# Excess noble metal at an interface in one-bath multilayers

## Statement

In one-bath multilayer plating, the noble metal is deposited alone at a mild potential. A step to a more negative potential then starts the less noble layer and drives the noble ion to its limiting flux. If the step lowers the surface concentration of the noble ion from a steady value $c_s$ to zero across a Nernst layer of thickness $d$, the amount deposited per unit area in excess of the new limiting flux, summed over the whole transient, is

$$Q_\infty=\frac{c_s d}{3}. \tag{1}$$

Its equivalent thickness, for a noble metal of molar volume $V_m$, is

$$h=\frac{V_m c_s d}{3}. \tag{2}$$

At given $c_s$ and $d$, neither quantity depends on the diffusion coefficient $D$. That coefficient sets the time over which the excess arrives, $\tau=d^2/(\pi^2D)$.

**Premises.**

1. The electrode is planar, and $x$ is the distance from its surface into the solution. The motion of the growing surface is left out of the transport problem.
2. In the layer $0<x<d$ the noble ion moves by diffusion with constant $D$, without migration, convection or homogeneous reaction. Its molar concentration obeys $\partial_t c=D\,\partial_x^2c$.
3. The thickness $d$ is the same before and after the step, and $c(d,t)$ equals the bulk concentration $c_b$.
4. Before $t=0$ the profile is steady, with $c(0)=c_s$ and $0<c_s\le c_b$. For $t>0$ the surface concentration is zero.
5. Every noble ion taken up at the surface is reduced to metal and stays in the deposit.

**Conventions.** Fluxes count as positive toward the electrode, so the deposition flux is $J=D\,\partial_xc$ at $x=0$. For an ion of charge number $z$, the magnitude of the partial current density is $j=zFJ$, where $F$ is the Faraday constant.

Problems 1 to 3 prove the statement. Problems 4 to 6 treat the mass balance, pulses of finite length and other surface histories. Problem 7 applies the results to copper at the start of a Co–Ni pulse.

## Problem 1. The two steady states

*Find the steady profiles and fluxes before and long after the step. Formulate the problem obeyed by the deviation from the final profile.*

**Solution.** A steady profile has $\partial_x^2c=0$ and is therefore linear. The boundary values give

$$c_1(x)=c_s+(c_b-c_s)\frac{x}{d},\qquad c_\infty(x)=c_b\frac{x}{d}.$$

The initial flux and the limiting flux are

$$J_1=\frac{D(c_b-c_s)}{d},\qquad J_L=\frac{Dc_b}{d}.$$

If the noble layer is grown at the fraction $\beta=J_1/J_L$ of the limiting flux, then

$$c_s=(1-\beta)\,c_b. \tag{3}$$

Define the deviation $u=c-c_\infty$. The diffusion equation is linear and $c_\infty$ solves it, so for $t>0$

$$\partial_tu=D\,\partial_x^2u,\qquad u(0,t)=u(d,t)=0,\qquad u(x,0)=c_s\left(1-\frac{x}{d}\right). \tag{4}$$

The excess flux is $\Delta J=J-J_L=D\,\partial_xu$ at $x=0$. The bulk concentration does not appear in (4), so at given $c_s$ it has no effect on $\Delta J$.

## Problem 2. The flux after the step

*Show that*

$$\Delta J(t)=\frac{2Dc_s}{d}\sum_{n=1}^{\infty}e^{-n^2t/\tau},\qquad \tau=\frac{d^2}{\pi^2D}. \tag{5}$$

**Solution.** The functions $\sin(n\pi x/d)$ vanish at both boundaries. Substitution into (4) shows that each decays at the rate $n^2\pi^2D/d^2=n^2/\tau$. One integration by parts gives the Fourier coefficients of the initial deviation:

$$b_n=\frac{2}{d}\int_0^d c_s\left(1-\frac{x}{d}\right)\sin\frac{n\pi x}{d}\,dx=\frac{2c_s}{n\pi}.$$

Hence

$$u(x,t)=\frac{2c_s}{\pi}\sum_{n=1}^{\infty}\frac1n\,\sin\frac{n\pi x}{d}\;e^{-n^2t/\tau}.$$

For $t>0$ the exponential factors make the differentiated series converge uniformly in $x$, so it may be differentiated term by term:

$$D\,\partial_xu=\frac{2Dc_s}{d}\sum_{n=1}^{\infty}\cos\frac{n\pi x}{d}\;e^{-n^2t/\tau}. \tag{6}$$

Setting $x=0$ gives (5). Each term of (5) is positive and decreasing, so the deposition flux falls monotonically toward $J_L$ from above.

## Problem 3. The total excess

*Integrate the excess flux and prove (1) and (2).*

**Solution.** Let $Q(t)=\int_0^t\Delta J\,dt'$. The terms of (5) are positive, so the monotone convergence theorem allows integration term by term. Over all time, term $n$ contributes

$$\frac{2Dc_s}{d}\cdot\frac{\tau}{n^2}=\frac{2c_sd}{\pi^2n^2}.$$

The amplitude is proportional to $D$ and the decay time to $1/D$, so $D$ cancels in every term. With $\sum n^{-2}=\pi^2/6$,

$$Q_\infty=\frac{2c_sd}{\pi^2}\cdot\frac{\pi^2}{6}=\frac{c_sd}{3}.$$

One mole of the metal occupies the volume $V_m$. Gathered into a compact film, the excess therefore has the thickness $h=V_mQ_\infty=V_mc_sd/3$, and it carries the charge $zFc_sd/3$ per unit area.

The independence of $D$ refers to fixed $c_s$ and $d$. If the flux $J_1$ is prescribed instead of $c_s$, then $c_s=c_b-J_1d/D$, and $D$ enters through the initial state.

## Problem 4. The mass balance of the layer

*The Nernst layer loses $c_sd/2$ of noble ion per unit area during the transient. Show that the difference from (1) is a shortfall of $c_sd/6$ in the supply from the bulk.*

**Solution.** The loss is the area between the two steady profiles:

$$\int_0^d u(x,0)\,dx=\frac{c_sd}{2}.$$

Let $J_d$ be the flux entering the layer at $x=d$. There the cosine in (6) equals $(-1)^n$. The time integrals of the terms form an absolutely convergent series, and $\sum(-1)^nn^{-2}=-\pi^2/12$, so

$$\int_0^\infty(J_d-J_L)\,dt=\frac{2c_sd}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}=-\frac{c_sd}{6}.$$

Outflow minus inflow is $c_sd/3+c_sd/6=c_sd/2$, which equals the loss. Two thirds of the lost content appear as extra deposit. The remaining third stands in for ions that the bulk does not supply while $J_d$ is still below $J_L$.

## Problem 5. A pulse of finite length

*Find the fraction $f=Q(t)/Q_\infty$ collected by the time $t$, as a function of $\theta=Dt/d^2$. Give a form suited to short pulses, with a bound on its error.*

**Solution.** Integrating (5) from $0$ to $t$, with $t/\tau=\pi^2\theta$, gives

$$f(\theta)=1-\frac{6}{\pi^2}\sum_{n=1}^{\infty}\frac{e^{-n^2\pi^2\theta}}{n^2}. \tag{7}$$

Keeping the first term of the sum gives a lower bound on $1-f$. Replacing every exponential by the first gives an upper bound:

$$\frac{6}{\pi^2}\,e^{-t/\tau}<1-f<e^{-t/\tau}.$$

The full amount (1) is thus approached exponentially with time constant $\tau$. Solving (7) numerically, the fraction 0.9 is reached at $\theta$ = 0.183.

For short times, the Poisson summation formula applied to a Gaussian gives

$$1+2\sum_{n=1}^{\infty}e^{-n^2\pi^2\theta}=\frac{1}{\sqrt{\pi\theta}}\left(1+2\sum_{m=1}^{\infty}e^{-m^2/\theta}\right).$$

Equation (5) becomes

$$\Delta J=\frac{Dc_s}{d}\left[\frac{1}{\sqrt{\pi\theta}}-1+\frac{2}{\sqrt{\pi\theta}}\sum_{m=1}^{\infty}e^{-m^2/\theta}\right].$$

Integrate with $dt=(d^2/D)\,d\theta$ and divide by $c_sd/3$. Each factor $e^{-m^2/\theta}$ is largest at the upper limit of integration, so

$$f=6\sqrt{\frac{\theta}{\pi}}-3\theta+r,\qquad 0<r<12\sqrt{\frac{\theta}{\pi}}\sum_{m=1}^{\infty}e^{-m^2/\theta}. \tag{8}$$

The bound on $r$ increases with $\theta$ and equals 9.7 × 10⁻⁵ at $\theta$ = 0.1. The leading term of (8) corresponds to $Q=2c_s\sqrt{Dt/\pi}$. The excess collected in a short pulse therefore depends on $D$, although the total does not.

## Problem 6. Other surface histories

*Replace the condition $c(0,t)=0$ by a prescribed surface concentration $c_0(t)$ that keeps $J\ge0$, as premise 5 requires. Derive a balance that needs no series. Apply it to a gradual fall of $c_0$ and to periodic plating.*

**Solution.** The deviation $u=c-c_\infty$ now has $u(0,t)=c_0(t)$ and $u(d,t)=0$. Define the weighted content

$$M(t)=\int_0^d\left(1-\frac{x}{d}\right)u(x,t)\,dx.$$

Using the diffusion equation and integrating by parts,

$$\frac{dM}{dt}=D\left[\left(1-\frac{x}{d}\right)\partial_xu\right]_0^d+\frac{D}{d}\int_0^d\partial_xu\,dx=-\Delta J-\frac{D}{d}\,c_0(t). \tag{9}$$

The initial steady state has

$$M(0)=c_s\int_0^d\left(1-\frac{x}{d}\right)^2dx=\frac{c_sd}{3}.$$

Suppose that $c_0$ tends to zero and has a finite time integral. Then $u$ and $M$ tend to zero, and integration of (9) gives

$$\int_0^\infty\Delta J\,dt=\frac{c_sd}{3}-\frac{D}{d}\int_0^\infty c_0\,dt. \tag{10}$$

For the abrupt step the last integral vanishes, which proves (1) a second time. For a gradual fall $c_0=c_se^{-t/t_r}$, the total is lower than (1) by the fraction $3Dt_r/d^2$.

In a periodic state, $M$ returns to the same value after each period. Integrating (9) over one period and using $J_L=Dc_b/d$ gives

$$\oint J\,dt=\frac{D}{d}\oint\left[c_b-c_0(t)\right]dt.$$

The mean deposition flux therefore equals the steady flux that belongs to the time average of $c_0$.

## Problem 7. Copper at the start of a Co–Ni pulse

*A model bath for Cu/Co–Ni multilayers obeys premises 1 to 5, with $\mathrm{Cu^{2+}}$ as the noble ion. It has the following assumed parameters, so all results below are those of the model.*

| Assumed parameter | Value |
|---|---|
| Bulk copper concentration $c_b$ | 20 mol/m³ |
| Diffusion coefficient $D$ | 5 × 10⁻¹⁰ m²/s |
| Nernst layer thickness $d$ | 50 µm |
| Molar volume $V_m$, common to Cu, Co and Ni, with volumes additive | 7 cm³/mol |
| Partial current density $j_A$ of Co and Ni together, constant during the pulse | 50 mA/cm² |

*All three metals are deposited with $z=2$. Before the pulse, copper grows in a steady state at $\beta$ = 0.5.*

*(a) Find the total copper excess, its equivalent thickness and its time scale.*

*(b) Find the thickness and copper content of the layer grown in pulses of 0.1, 0.25, 0.5 and 2.5 s.*

*(c) Find the values of $\beta$ that keep the excess at or below $h^\ast$ = 0.2 nm for any pulse length.*

**Solution.**

(a) The limiting flux of copper is $J_L$ = 2.00 × 10⁻⁴ mol/(m² s), a current density of 3.86 mA/cm². By (3), the surface concentration before the pulse is $c_s$ = 10 mol/m³.

Equation (1) gives $Q_\infty$ = 1.67 × 10⁻⁴ mol/m², which carries a charge of 3.22 mC/cm². By (2), the equivalent thickness of the excess copper is

**$h$ = 1.17 nm.**

The decay time is $\tau$ = 0.507 s, and the fraction 0.9 of the excess has arrived after 0.915 s. If the surface concentration fell exponentially with an assumed $t_r$ = 0.01 s, equation (10) would lower the total by 0.60 %.

(b) The flux of cobalt and nickel is $J_A=j_A/(2F)$ = 0.00259 mol/(m² s). With copper at its limiting flux, the mole fraction of copper in the growing alloy is

$$y_\infty=\frac{J_L}{J_L+J_A},$$

which is 7.17 %. A pulse of length $t_p$ adds the excess $fQ_\infty$, with $f$ taken from (7) at $\theta=Dt_p/d^2$. The layer thickness $L$ and the mean copper fraction $\bar y$ are

$$L=V_m\left[(J_L+J_A)\,t_p+fQ_\infty\right],\qquad \bar y=\frac{J_Lt_p+fQ_\infty}{(J_L+J_A)\,t_p+fQ_\infty}.$$

The metal being laid down at time $t$ has the copper fraction

$$y(t)=\frac{J_L+\Delta J(t)}{J_L+\Delta J(t)+J_A},$$

with $\Delta J$ from (5).

| $t_p$ (s) | $f$ | Excess $fh$ (nm) | $L$ (nm) | $\bar y$ (%) | $y(t_p)$ (%) |
|---|---|---|---|---|---|
| 0.1 | 0.419 | 0.489 | 2.44 | 25.7 | 16.1 |
| 0.25 | 0.607 | 0.708 | 5.59 | 18.9 | 12.0 |
| 0.5 | 0.770 | 0.899 | 10.7 | 15.0 | 9.70 |
| 2.5 | 0.996 | 1.16 | 50.0 | 9.32 | 7.21 |

Since $\Delta J$ decreases monotonically, the excess forms a graded zone: the copper fraction is highest next to the underlying copper layer and falls toward $y_\infty$. In the two shortest pulses the mean copper fraction is more than twice $y_\infty$, and the last metal deposited still contains more than $3/2$ times $y_\infty$, so the graded zone spans the whole layer. The longest pulse collects the full amount (1) to within one percent.

The pulse length $t_p$ is varied continuously in the figure, which shows the excess $fh$ for the model value $D$ = 5 × 10⁻¹⁰ m²/s and for half and twice that value, at fixed $c_s$ = 10 mol/m³ and $d$ = 50 µm. Faster diffusion collects more excess copper in a short pulse, but all three curves level off at the same $h$ = 1.17 nm. A change of $D$ only shifts the curve along the logarithmic time axis, since $\tau\propto1/D$.

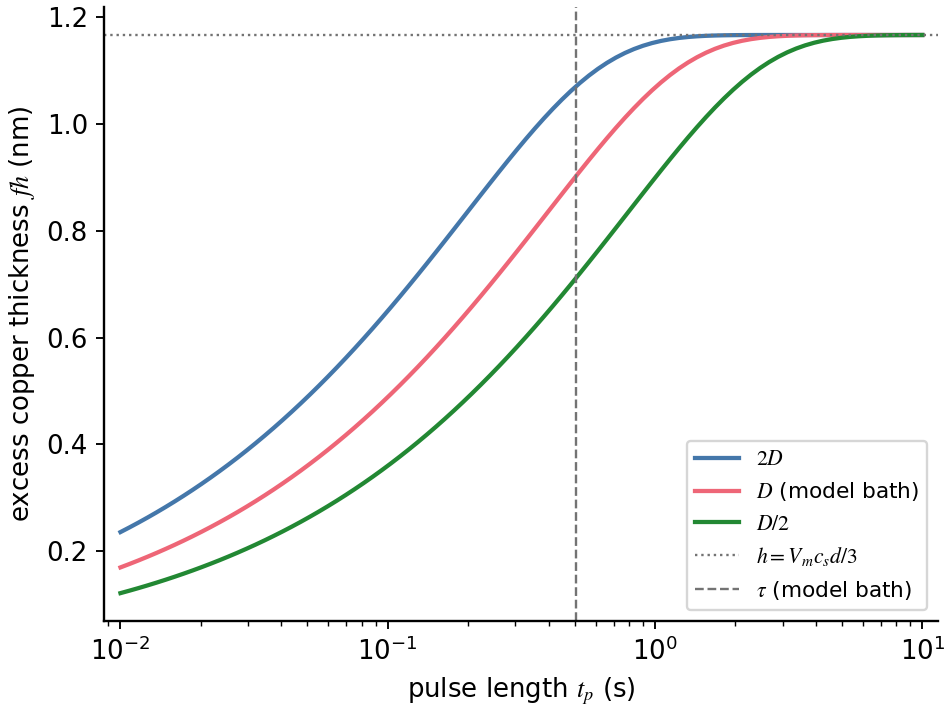

(c) Because $f<1$, the excess in a pulse of any length stays below $h$ and approaches it for long pulses. Combining (2) and (3),

$$h=\frac{V_m(1-\beta)\,c_bd}{3}.$$

The requirement $h\le h^\ast$ is therefore equivalent to

$$\beta\ge1-\frac{3h^\ast}{V_mc_bd}.$$

In the model bath, the copper layer must be grown at no less than 0.914 of its limiting flux, that is, at 3.53 mA/cm² or more, to hold the excess copper in the following Co–Ni layer to 0.2 nm.